# Mode spacing of an AlN ring: how much of its drift is dispersion?

I'm modelling an aluminium nitride ring resonator and want to know how far its modes are from being equally spaced. The data are:

- ring radius, measured to the centre line of the waveguide: $R =$ 60 µm
- one resonance at the vacuum wavelength $\lambda_0 =$ 1550 nm
- group index of the guided mode at that resonance: $n_g =$ 2.1 (assumed)
- group-velocity dispersion of the same mode: $\beta_2 =$ −0.05 ps²/m (assumed, and taken as constant over the modes I look at)

I count modes from the resonance at $\lambda_0$, with $\mu = 0$ there and $\mu$ increasing with frequency. My questions:

1. What is the free spectral range at $\mu = 0$?
2. By how much does it change from one mode to the next, and in which direction? Differentiating $v_g/L$ with respect to frequency gives me a change per unit frequency, not per mode.
3. How far are the modes $\mu = \pm$20 from an equally spaced grid?
4. If I list the resonances by wavelength, the spacing in nanometres also changes from pair to pair. Can I read $\beta_2$ from that change?

---

## Answer

The free spectral range is 379 GHz, and it grows by 6.43 MHz per mode towards higher frequency. The modes $\mu = \pm$20 both lie about 1.29 GHz above the equally spaced grid. As for the wavelength list: convert it to frequency first. The dispersion term is less than one hundredth of the change you see in nanometres, and it has the opposite sign.

These numbers belong to the model with your assumed $n_g$ and $\beta_2$. The derivation uses a lossless ring, one family of guided modes and no coupling to other modes.

### The resonance condition

Let the field vary as $e^{i(\beta s-\omega t)}$, where $s$ is the arc length along the centre line and $\beta(\omega)$ is the propagation constant of the guided mode in the bent waveguide. After one circumference $L = 2\pi R$ the field must repeat itself, so

$$\beta(\omega_m)\,L = 2\pi m ,$$

with $m$ a positive integer. Let $m_0$ be the mode number at $\lambda_0$ and set $\mu = m - m_0$. Subtracting the condition for $m_0$ gives

$$\left[\beta(\omega_\mu)-\beta(\omega_0)\right]L = 2\pi\mu .$$

The value of $m_0$ has dropped out, which is why you don't need the effective index.

Define the two dispersion coefficients at $\omega_0$:

$$\beta_1=\frac{d\beta}{d\omega}=\frac{1}{v_g}=\frac{n_g}{c},\qquad \beta_2=\frac{d^2\beta}{d\omega^2}.$$

### From the condition to $D_1$ and $D_2$

The resonance condition defines a smooth function $\omega(\mu)$ if $\mu$ is treated as a continuous variable. The modes are its values at integer $\mu$. Write $D_1$ and $D_2$ for its first and second derivatives at $\mu=0$.

Differentiating the condition once gives

$$\beta_1\frac{d\omega}{d\mu}=\frac{2\pi}{L}
\quad\Rightarrow\quad
D_1=\frac{2\pi v_g}{L}=\frac{v_g}{R}.$$

Differentiating again, the right-hand side is constant and the product rule gives two terms on the left:

$$\beta_2\left(\frac{d\omega}{d\mu}\right)^2+\beta_1\frac{d^2\omega}{d\mu^2}=0
\quad\Rightarrow\quad
D_2=-v_g\,\beta_2\,D_1^2 .$$

To second order in $\mu$ the mode frequencies are therefore

$$\omega_\mu=\omega_0+D_1\mu+\tfrac12 D_2\mu^2 ,$$

and the gap between neighbours is

$$\omega_{\mu+1}-\omega_\mu=D_1+D_2\left(\mu+\tfrac12\right).$$

Each step in $\mu$ changes this gap by $D_2$. The two gaps next to $\mu=0$ are $D_1-D_2/2$ and $D_1+D_2/2$, so $D_1$ is their mean.

**Your derivative per unit frequency** leads to the same place. Since $v_g = 1/\beta_1$, its derivative is $dv_g/d\omega=-v_g^2\beta_2$, and

$$\frac{d}{d\omega}\left(\frac{2\pi v_g}{L}\right)=-\frac{2\pi}{L}v_g^2\beta_2=-v_g\beta_2D_1 .$$

One mode number corresponds to a frequency step $d\omega/d\mu=D_1$. Multiplying by this missing factor turns the change per unit frequency into the change per mode, $-v_g\beta_2D_1^2$.

### 1. Free spectral range

The group velocity is

$v_g = c/n_g =$ 1.43 × 10⁸ m/s,

and the circumference is

$L = 2\pi R =$ 377 µm.

Hence

$D_1 = 2\pi v_g/L =$ 2.38 × 10¹² rad/s.

Dividing by $2\pi$ converts angular frequency to ordinary frequency:

$D_1/2\pi = v_g/L =$ **379 GHz**.

### 2. Change per mode

In SI units the assumed dispersion is $\beta_2 =$ −5.00 × 10⁻²⁶ s²/m. The units of $v_g\beta_2D_1^2$ are

$$\frac{\mathrm{m}}{\mathrm{s}}\cdot\frac{\mathrm{s^2}}{\mathrm{m}}\cdot\frac{1}{\mathrm{s^2}}=\frac{1}{\mathrm{s}},$$

as they should be for an angular frequency. Numerically,

$D_2 = -v_g\beta_2D_1^2 =$ 4.04 × 10⁷ rad/s,

$D_2/2\pi =$ **6.43 MHz**.

The sign follows from $\beta_2<0$: the group velocity rises with frequency, so the gap between modes widens. With $\beta_2>0$ the gap would narrow.

Substituting $D_1=v_g/R$ also shows how the radius enters:

$$D_2=-\frac{\beta_2v_g^3}{R^2}.$$

At fixed $v_g$ and $\beta_2$, halving the radius doubles the free spectral range and quadruples its change per mode.

### 3. Distance from an equally spaced grid

Take the grid $\omega_0+D_1\mu$, which is tangent to the curve $\omega(\mu)$ at $\mu=0$. The second-order offset from it is $\tfrac12D_2\mu^2$, with the same sign on both sides. For $\mu=\pm$20,

$\tfrac12D_2\mu^2/2\pi =$ **1.29 GHz**.

You can check the truncation, because constant $\beta_2$ makes the resonance condition a quadratic equation. With $\Omega=\omega_\mu-\omega_0$,

$$\beta_1\Omega+\tfrac12\beta_2\Omega^2=\frac{2\pi\mu}{L}.$$

Divide by $\beta_1$ and insert $v_g\beta_2=-D_2/D_1^2$:

$$\Omega-\frac{D_2}{2D_1^2}\Omega^2=D_1\mu .$$

The root that vanishes at $\mu=0$ is

$$\Omega=\frac{2D_1\mu}{1+\sqrt{1-2D_2\mu/D_1}}
=D_1\mu+\tfrac12D_2\mu^2+\frac{D_2^2}{2D_1}\mu^3+\dots$$

The ratio of the cubic term to the quadratic one is $D_2\mu/D_1$, which is 3.40 × 10⁻⁴ at $\mu=$ 20. The full root puts the offsets at

- 1.2867 GHz for $\mu=+$20
- 1.2858 GHz for $\mu=-$20

The difference between them is due to the odd terms in $\mu$, starting with the cubic one.

How does the distance from the equally spaced grid build up with $\mu$, and what does the sign of $\beta_2$ change? The plot shows the second-order offset $\tfrac12D_2\mu^2/2\pi$ at fixed $R=$ 60 µm and $n_g=$ 2.1, for your $\beta_2=$ −0.05 ps²/m and for the same magnitude with a positive sign. With your value the modes on both sides of $\mu=0$ rise above the grid, slowly at first and then faster; with the opposite sign they fall below it by the same amount.

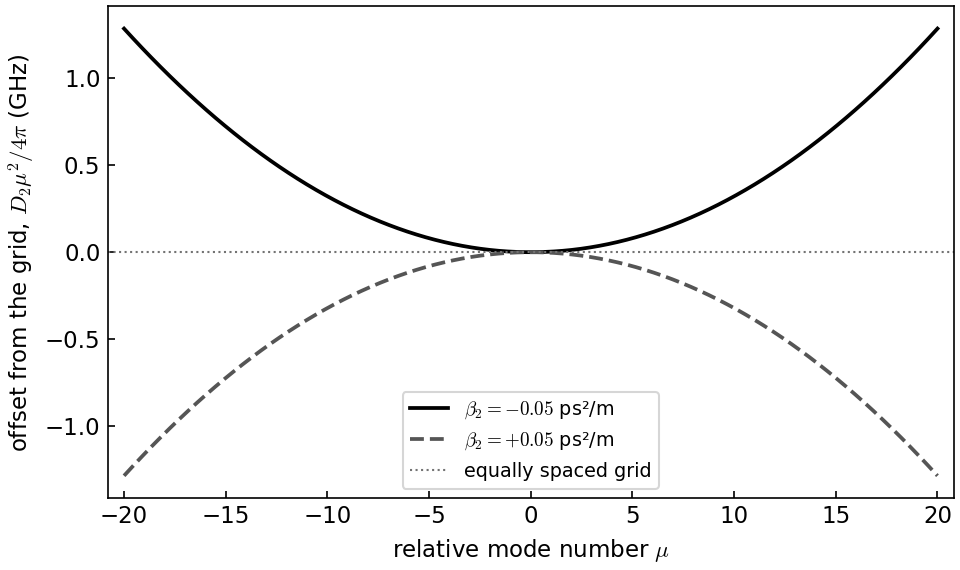

### 4. Why the wavelength list misleads

The vacuum wavelength is $\lambda=2\pi c/\omega$. This function is curved, so even equally spaced frequencies give unequally spaced wavelengths. Differentiating twice with respect to $\mu$ at $\mu=0$ gives

$$\frac{d^2\lambda}{d\mu^2}=\lambda_0\left(\frac{2D_1^2}{\omega_0^2}-\frac{D_2}{\omega_0}\right).$$

The first term comes from the conversion and is there even if $\beta_2=0$. The second is the contribution of dispersion. With $\omega_0=2\pi c/\lambda_0=$ 1.22 × 10¹⁵ rad/s, they are

| Contribution to $d^2\lambda/d\mu^2$ | Value |
|---|---|
| conversion, $2\lambda_0D_1^2/\omega_0^2$ | 0.01188 nm |
| dispersion, $-\lambda_0D_2/\omega_0$ | −5.15 × 10⁻⁵ nm |
| sum | 0.01183 nm |

You can see the effect in the two gaps next to $\lambda_0$. The neighbour on the long-wavelength side is 3.0406 nm away, and the one on the short-wavelength side is 3.0288 nm away. The gap in nanometres shrinks towards higher frequency, although the gap in gigahertz grows.

Suppose you convert each wavelength gap to frequency with the constant factor $2\pi c/\lambda_0^2$. The apparent second-order coefficient is then

$$D_2^{\text{app}}=-\frac{2\pi c}{\lambda_0^2}\frac{d^2\lambda}{d\mu^2}=D_2-\frac{2D_1^2}{\omega_0},$$

which is −1.48 GHz after division by $2\pi$. Interpreted as dispersion, it would give $\beta_2=$ 11.5 ps²/m instead of −0.05 ps²/m. The sign is wrong as well as the size.

**What to do instead:** convert every resonance separately with $\omega_\mu=2\pi c/\lambda_\mu$, then combine a symmetric pair of modes $\pm\mu$ with the central one:

$$D_1\simeq\frac{\omega_\mu-\omega_{-\mu}}{2\mu},\qquad
D_2\simeq\frac{\omega_\mu+\omega_{-\mu}-2\omega_0}{\mu^2}.$$

The cubic term cancels in the second expression. Since $v_g=RD_1$, the dispersion follows from the frequencies and the radius:

$$\beta_2=-\frac{D_2}{R\,D_1^3}.$$

A distant pair gives a larger signal, because to this order $\omega_\mu+\omega_{-\mu}-2\omega_0$ grows as $\mu^2$. For nearest neighbours it is 6.43 MHz after division by $2\pi$; for $\mu=$ 20 it is 2.57 GHz. Applied to the modes $\pm$20 of this model, the recipe returns $\beta_2=$ −0.0500 ps²/m, in agreement with the value you put in.